# Speed of a quantum state and the Mandelstam–Tamm bound

## 1. Premises and conventions

I consider a closed system in a pure state $|\psi(t)\rangle$ that obeys the Schrödinger equation

$$
i\hbar\,|\dot\psi(t)\rangle=H(t)\,|\psi(t)\rangle ,\qquad 0\le t\le T. \tag{1}
$$

My premises are the following.

1. $H(t)$ is self-adjoint and may depend on time.
2. The state is normalized, $\langle\psi|\psi\rangle=1$, and lies in the domain of $H(t)$.
3. The vector $|\psi(t)\rangle$ is continuously differentiable in the Hilbert-space norm $\|\cdot\|$.

I define the mean energy and the energy uncertainty by

$$
E(t)=\langle\psi|H|\psi\rangle ,\qquad 
\Delta E(t)=\|(H-E)\psi\|=\sqrt{\|H\psi\|^2-E^2}. \tag{2}
$$

By (1) and premise 3, $H\psi$ is a continuous function of time, so both quantities are finite and continuous.

Vectors that differ by a phase factor describe the same physical state, called a ray. I measure the separation of two rays, represented by unit vectors $a$ and $b$, by the angle

$$
\theta(a,b)=\arccos|\langle a|b\rangle| ,\qquad 0\le\theta\le\frac{\pi}{2}. \tag{3}
$$

It is zero for identical rays and $\pi/2$ for orthogonal ones. For neighbouring points on a curve I adopt the line element

$$
ds^2=4\left(1-|\langle\psi(t)|\psi(t+dt)\rangle|^2\right), \tag{4}
$$

understood to leading order in $dt$, with $s$ increasing along the curve. The factor 4 is my normalization of the Fubini–Study metric. Neither (3) nor (4) changes when a vector is multiplied by a phase factor.

## 2. The speed along a curve of rays

I first evaluate (4) for an arbitrary continuously differentiable curve of unit vectors, without using the equation of motion. Let

$$
Q=1-|\psi(t)\rangle\langle\psi(t)|
$$

be the projector on the subspace orthogonal to the present state. It satisfies $Q=Q^\dagger=Q^2$ and $Q\psi(t)=0$. For any unit vector $\chi$,

$$
\|Q\chi\|^2=\langle\chi|Q|\chi\rangle=1-|\langle\psi(t)|\chi\rangle|^2. \tag{5}
$$

I choose $\chi=\psi(t+\tau)$. Differentiability gives $\psi(t+\tau)=\psi(t)+\tau\dot\psi(t)+o(\tau)$, and $Q$ removes the first term. Hence

$$
1-|\langle\psi(t)|\psi(t+\tau)\rangle|^2=\tau^2\,\|Q\dot\psi\|^2+o(\tau^2).
$$

Inserting this into (4), dividing by $\tau^2$ and letting $\tau\to0$, I obtain

$$
\frac{ds}{dt}=2\,\|Q\dot\psi\|
=2\sqrt{\langle\dot\psi|\dot\psi\rangle-|\langle\psi|\dot\psi\rangle|^2}. \tag{6}
$$

Under a differentiable change of phase, $\psi\to e^{i\gamma(t)}\psi$, the derivative becomes $e^{i\gamma}(\dot\psi+i\dot\gamma\,\psi)$. The projector is unchanged and annihilates the added term, so (6) is a property of the curve of rays. Its integral, the length

$$
s(T)=\int_0^T 2\,\|Q\dot\psi\|\,dt ,
$$

is also unchanged by a smooth increasing reparametrization of time, because the factor that the chain rule puts into $\dot\psi$ cancels the one from $dt$.

## 3. The Anandan–Aharonov relation

Now I use the dynamics. From (1) and the definition of $E$,

$$
Q\,|\dot\psi\rangle=-\frac{i}{\hbar}\Big(H|\psi\rangle-|\psi\rangle\langle\psi|H|\psi\rangle\Big)
=-\frac{i}{\hbar}\,(H-E)\,|\psi\rangle .
$$

By (2) the norm of this vector is $\Delta E/\hbar$. Equation (6) then gives the Anandan–Aharonov relation

$$
\boxed{\;\frac{ds}{dt}=\frac{2\,\Delta E(t)}{\hbar}\;}\qquad\text{and}\qquad
s(T)=\frac{2}{\hbar}\int_0^T\Delta E(t)\,dt. \tag{7}
$$

Adding a real multiple $f(t)$ of the identity to $H$ shifts $E$ by $f(t)$ and leaves $H-E$ unchanged, so the zero of energy has no effect on the speed. Since the length is independent of the parametrization, two Hamiltonians that drive the state once along the same curve of rays give the same value of $\int\Delta E\,dt$, whatever time each of them takes.

## 4. The length is at least twice the angle

To turn (7) into a bound on time, I need to compare the length of a curve with the separation of its end points. I return to an arbitrary continuously differentiable curve of unit vectors and write

$$
\psi_0=\psi(0),\qquad c(t)=\langle\psi_0|\psi(t)\rangle ,\qquad F(t)=|c(t)|^2=\cos^2\theta(t),
$$

where $F$ is the survival probability and $\theta(t)$ is the angle (3) between $\psi_0$ and $\psi(t)$.

**Rate of change of the survival probability.** Inserting $1=|\psi\rangle\langle\psi|+Q$ into $\dot c=\langle\psi_0|\dot\psi\rangle$ and using $Q=Q^\dagger Q$ gives

$$
\dot c=c\,\langle\psi|\dot\psi\rangle+\langle Q\psi_0|Q\dot\psi\rangle .
$$

Differentiating $\langle\psi|\psi\rangle=1$ shows that $\mathrm{Re}\,\langle\psi|\dot\psi\rangle=0$. The first term therefore drops out of $\dot F=2\,\mathrm{Re}(c^*\dot c)$, which leaves

$$
\dot F=2\,\mathrm{Re}\left[c^*\,\langle Q\psi_0|Q\dot\psi\rangle\right]. \tag{8}
$$

I bound the real part by the modulus and apply the Cauchy–Schwarz inequality to the scalar product. The three factors are $|c|=\sqrt F$, $\|Q\psi_0\|=\sqrt{1-F}$ from (5), and $\|Q\dot\psi\|=\tfrac12\,ds/dt$ from (6). Thus

$$
|\dot F|\le\sqrt{F(1-F)}\;\frac{ds}{dt}. \tag{9}
$$

**Rate of change of the angle.** Where $0<F<1$, the angle $\theta=\arccos\sqrt F$ is continuously differentiable, and

$$
\dot F=-2\sin\theta\cos\theta\;\dot\theta=-2\sqrt{F(1-F)}\;\dot\theta .
$$

The square root is then nonzero and cancels in (9):

$$
2\,|\dot\theta|\le\frac{ds}{dt}\qquad\text{for } 0<\theta<\frac{\pi}{2}. \tag{10}
$$

**Integration.** The end values $\theta=0$ and $\theta=\pi/2$ are excluded from (10), so I select an interval whose interior avoids them. Suppose $\theta(T)>0$. Let $t_1$ be the last time in $[0,T]$ at which $\theta=0$, and let $t_2$ be the first time after $t_1$ at which $\theta$ takes the value $\theta(T)$. Both exist because $\theta(t)$ is continuous and $\theta(0)=0$.

For $t_1<t<t_2$ I have $0<\theta(t)<\theta(T)\le\pi/2$, so (10) applies. I integrate it over a closed subinterval and let the ends tend to $t_1$ and $t_2$. Because the speed is non-negative, I can then extend the integral to the whole interval:

$$
2\,\theta(T)\le\int_{t_1}^{t_2}\frac{ds}{dt}\,dt\le s(T). \tag{11}
$$

If $\theta(T)=0$, the inequality $2\theta(T)\le s(T)$ holds because a length is non-negative.

**A curve that attains the bound.** Given two rays at an angle $\theta>0$, I choose the phases so that $\langle a|b\rangle=\cos\theta$. Then $e=(b-a\cos\theta)/\sin\theta$ is a unit vector orthogonal to $a$, and

$$
\chi(u)=a\cos u+e\sin u ,\qquad 0\le u\le\theta ,
$$

joins $a$ to $b$. Its derivative is a unit vector orthogonal to $\chi(u)$, so (6) gives $ds/du=2$ and a length $2\theta$. Together with (11), this shows that $2\theta$ is the shortest distance between the two rays in the metric (4).

## 5. The Mandelstam–Tamm bound

Combining the dynamical length (7) with the geometric inequality (11), I obtain

$$
\boxed{\;\int_0^T\Delta E(t)\,dt\;\ge\;\hbar\,\arccos|\langle\psi(0)|\psi(T)\rangle|\;} \tag{12}
$$

This holds for any evolution that satisfies premises 1–3. In particular, a state with $\Delta E=0$ throughout the interval stays on its initial ray.

For a time-independent $H$, the propagator $U=e^{-iHt/\hbar}$ is unitary and commutes with $H$. Then $H\psi(t)=UH\psi_0$, so $E$ and $\|H\psi\|$ are conserved, and by (2) so is $\Delta E$. For constant $\Delta E>0$, equation (12) becomes

$$
T\ge\frac{\hbar\,\theta(T)}{\Delta E}. \tag{13}
$$

An orthogonal final state has $\theta(T)=\pi/2$ and therefore requires

$$
\boxed{\;T\ge T_\perp=\frac{\pi\hbar}{2\,\Delta E}\;} \tag{14}
$$

Since the cosine decreases on $[0,\pi/2]$, I can also write (13) as a lower bound on the overlap:

$$
|c(t)|\ge\cos\frac{\Delta E\,t}{\hbar},\qquad 0\le t\le T_\perp . \tag{15}
$$

To see whether the constant in (14) can be raised, I take an equal superposition of two orthonormal eigenstates of a time-independent $H$, with energies $E_1<E_2$. Its mean energy is $E=(E_1+E_2)/2$, its uncertainty is $\Delta E=(E_2-E_1)/2$, and

$$
c(t)=\tfrac12\left(e^{-iE_1t/\hbar}+e^{-iE_2t/\hbar}\right)=e^{-iEt/\hbar}\cos\frac{\Delta E\,t}{\hbar}.
$$

This state satisfies (15) with equality and becomes orthogonal at $t=T_\perp$. No larger constant can therefore replace $\pi/2$ in (14).

## 6. A vibrational coherent state

I model the vibration of H₂ as a one-dimensional harmonic oscillator with reduced mass $\mu=m_{\mathrm H}/2$ and an assumed force constant $k$. The bond displacement $x$ ranges over the real line and is the model's single degree of freedom. With $\omega=\sqrt{k/\mu}$,

$$
H=\hbar\omega\left(\hat a^\dagger\hat a+\tfrac12\right),\qquad 
\hat a=\sqrt{\frac{\mu\omega}{2\hbar}}\left(x+\frac{ip}{\mu\omega}\right).
$$

The initial state is the ground state shifted by $x_0>0$. The ground state is annihilated by $\hat a$, and the shift replaces $x$ by $x-x_0$. The shifted state is therefore an eigenstate of $\hat a$ with eigenvalue

$$
\alpha_0=x_0\sqrt{\frac{\mu\omega}{2\hbar}},\qquad \bar n\equiv\alpha_0^2=\frac{kx_0^2}{2\hbar\omega}.
$$

Using $\hat a|n\rangle=\sqrt n\,|n-1\rangle$ and normalizing, I find the eigenstate for any complex eigenvalue $\alpha$:

$$
|\alpha\rangle=e^{-|\alpha|^2/2}\sum_{n=0}^\infty\frac{\alpha^n}{\sqrt{n!}}\,|n\rangle . \tag{16}
$$

**Speed from the energy uncertainty.** The level populations of $|\alpha_0\rangle$ are the Poisson weights $e^{-\bar n}\bar n^n/n!$. Shifting the summation index gives $\langle n\rangle=\bar n$ and $\langle n(n-1)\rangle=\bar n^2$, so the variance of $n$ is $\bar n$. The second moment is finite, which places the state in the domain of $H$ and makes its evolution continuously differentiable. Equations (2), (7) and (14) give

$$
\Delta E=\hbar\omega\sqrt{\bar n},\qquad 
\frac{ds}{dt}=2\omega\sqrt{\bar n},\qquad 
T_\perp=\frac{\pi}{2\omega\sqrt{\bar n}}. \tag{17}
$$

**Speed from the geometry.** Each term of (16) acquires the phase $e^{-i(n+1/2)\omega t}$, so

$$
|\psi(t)\rangle=e^{-i\omega t/2}\,|\alpha_0e^{-i\omega t}\rangle .
$$

Summing the exponential series for the scalar product of two states (16) gives

$$
\langle\beta|\alpha\rangle=e^{-|\alpha|^2/2-|\beta|^2/2+\beta^*\alpha},\qquad 
|\langle\beta|\alpha\rangle|^2=e^{-|\alpha-\beta|^2}. \tag{18}
$$

For neighbouring values of $\alpha$, the definition (4) now reads $ds=2\,|d\alpha|$. The point $\alpha_0e^{-i\omega t}$ runs round a circle of radius $\sqrt{\bar n}$ at angular velocity $\omega$. Its speed in this metric is $2\omega\sqrt{\bar n}$, in agreement with (17). In one period $P=2\pi/\omega$ the state covers the length $4\pi\sqrt{\bar n}$ and returns to its initial ray.

**Overlap with the initial state.** Since $|\alpha_0e^{-i\omega t}-\alpha_0|^2=2\bar n(1-\cos\omega t)$, equation (18) yields

$$
|c(t)|=\cos\theta(t)=\exp\left[-\bar n\,(1-\cos\omega t)\right]. \tag{19}
$$

The minimum is $e^{-2\bar n}>0$, reached at $t=P/2$. The coherent state thus never becomes orthogonal to its initial state: (14) is a necessary condition for orthogonality and is not sufficient.

**Short times.** I put $\varphi=\omega t\ge0$ and expand the logarithm of (19) on both sides:

$$
\frac{\theta^2}{2}+\frac{\theta^4}{12}+O(\theta^6)=\bar n\left(\frac{\varphi^2}{2}-\frac{\varphi^4}{24}\right)+O(\varphi^6).
$$

Substituting $\theta=\sqrt{\bar n}\,\varphi\,[1+B\varphi^2+O(\varphi^4)]$ satisfies the quadratic order. The quartic order requires $\bar nB+\bar n^2/12=-\bar n/24$, so $B=-(1+2\bar n)/24$. With $s=2\sqrt{\bar n}\,\varphi$, the ratio of shortest distance to length travelled is

$$
\frac{2\theta}{s}=1-\frac{1+2\bar n}{24}\,(\omega t)^2+O\!\left((\omega t)^4\right). \tag{20}
$$

The ratio of the two sides of (12) therefore tends to one as $t\to0$.

**Time to halve the survival probability.** The value $F=1/2$ corresponds to $\theta=\pi/4$, and by (19) it is reached if $4\bar n\ge\ln2$. Solving $2\bar n(1-\cos\omega t)=\ln2$ for the first such time and comparing with (13), I find

$$
t_{1/2}=\frac1\omega\arccos\left(1-\frac{\ln2}{2\bar n}\right)\;\ge\;\frac{\pi\hbar}{4\,\Delta E}=\frac{T_\perp}{2}. \tag{21}
$$

## 7. Numerical illustration

I take the atomic mass $m_{\mathrm H}$ = 1.008 amu, an assumed force constant $k$ = 600 N/m and an initial stretch $x_0$ = 20 pm. All values below belong to this harmonic model of H₂.

The vibrational quantum is $\hbar\omega$ = 0.557 eV, the period is $P$ = 7.42 fs, and the mean excitation number is $\bar n$ = 1.34. From (17), the energy uncertainty is $\Delta E$ = 0.646 eV and the speed is $ds/dt$ = 1.96 fs⁻¹. The length covered in one period is 14.6.

The table compares the shortest distance $2\theta$, from (19), with the length $s=2\Delta E\,t/\hbar$, from (7).

| $t/P$ | $t$ (fs) | overlap $\cos\theta$ | $2\theta$ | $s$ | $2\theta/s$ |
|---|---|---|---|---|---|
| 1/16 | 0.464 | 0.903 | 0.889 | 0.910 | 0.977 |
| 1/8 | 0.928 | 0.675 | 1.66 | 1.82 | 0.912 |
| 1/4 | 1.86 | 0.261 | 2.61 | 3.64 | 0.718 |
| 1/2 | 3.71 | 0.0680 | 3.01 | 7.28 | 0.413 |
| 3/4 | 5.57 | 0.261 | 2.61 | 10.9 | 0.239 |

The last column is below one in every row, as (12) requires, and it falls from row to row. Between $P/2$ and $P$ the length keeps growing at the constant rate (17), while the distance from the initial ray shrinks.

The bound (14) is $T_\perp$ = 1.60 fs. At that time the overlap is still 0.348, and its minimum over the motion is 0.0680. For halving the survival probability, (21) sets a lower limit of 0.800 fs for any state with this constant $\Delta E$. The coherent state takes $t_{1/2}$ = 0.868 fs, which is 1.08 times that limit.

The overlap of the coherent state stays close to the Mandelstam–Tamm bound down to about $F=1/2$, then falls more slowly and reaches its nonzero minimum at $P/2$, well after the bound has vanished at $T_\perp$. The figure shows the overlap (19) and the bound (15) against time for $\bar n$ = 1.34 and $\Delta E$ = 0.646 eV. Beyond $T_\perp$ the bound is drawn as zero, since (13) then no longer restricts the overlap.

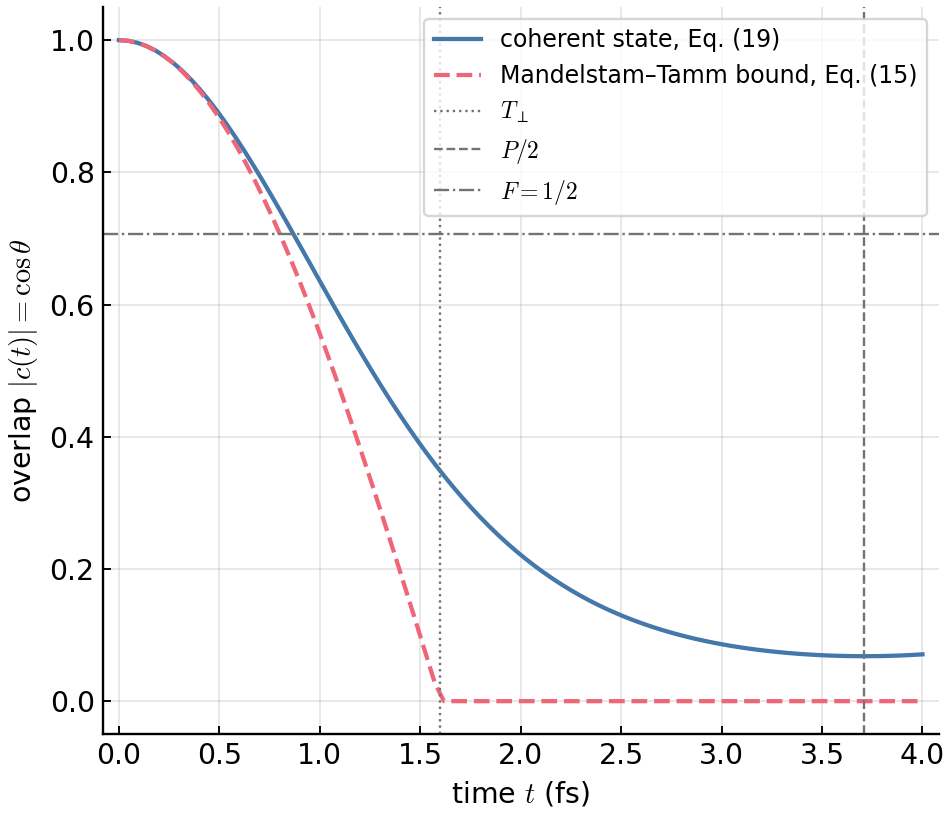

